You can get the largest safe mixing fraction $\alpha$ by following one error in the potential through the self-consistency loop.

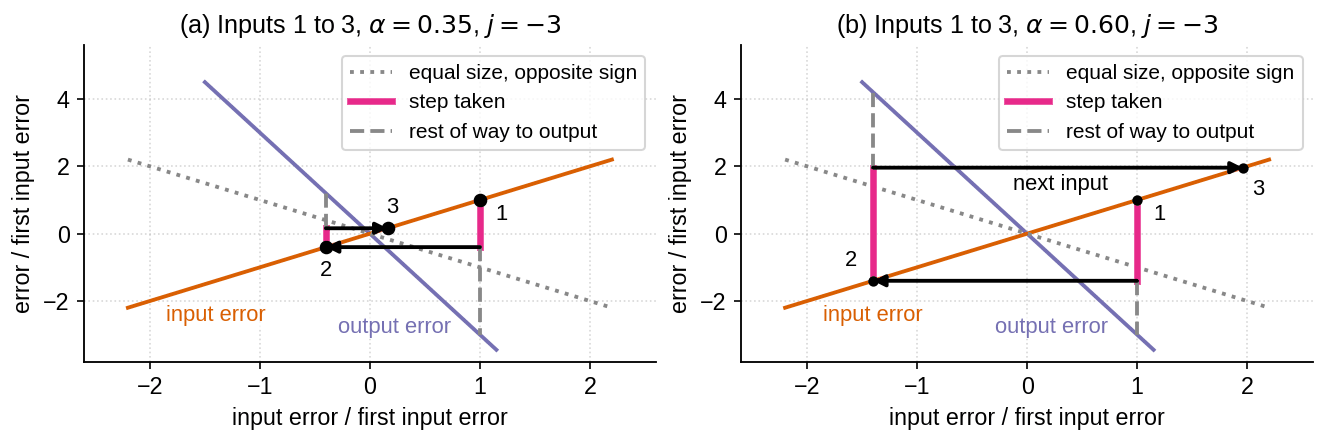

Start at point 1 in (a). The input potential is wrong by +1 unit. Solving for the orbitals and rebuilding the potential multiplies that error by $j=-3$, so the output lies on the purple line, 4 units below. You don't adopt that output; you move only a fraction $\alpha$ of the way towards it, along the pink bar. The black arrow carries the error where you stopped back to the orange line, as input 2.

Now compare where the pink bar at point 1 ends in each panel, relative to the dotted line. That line marks an error of the same size with its sign flipped. Stop short of it and the error shrinks; pass it and the error grows, every round.

The dotted line is 2 units below point 1, out of the full 4, so you need $0<\alpha<2/4=0.5$.

You can also read off the ideal step: stopping at zero takes 1 unit out of 4, so $\alpha=0.25$ removes this error in one update. A real potential has many error components, though. With $\alpha=0.25$, one with $j=0$ still keeps 75% of its size per update. This linear picture holds near the solution, and the most negative $j$ sets the upper limit on $\alpha$.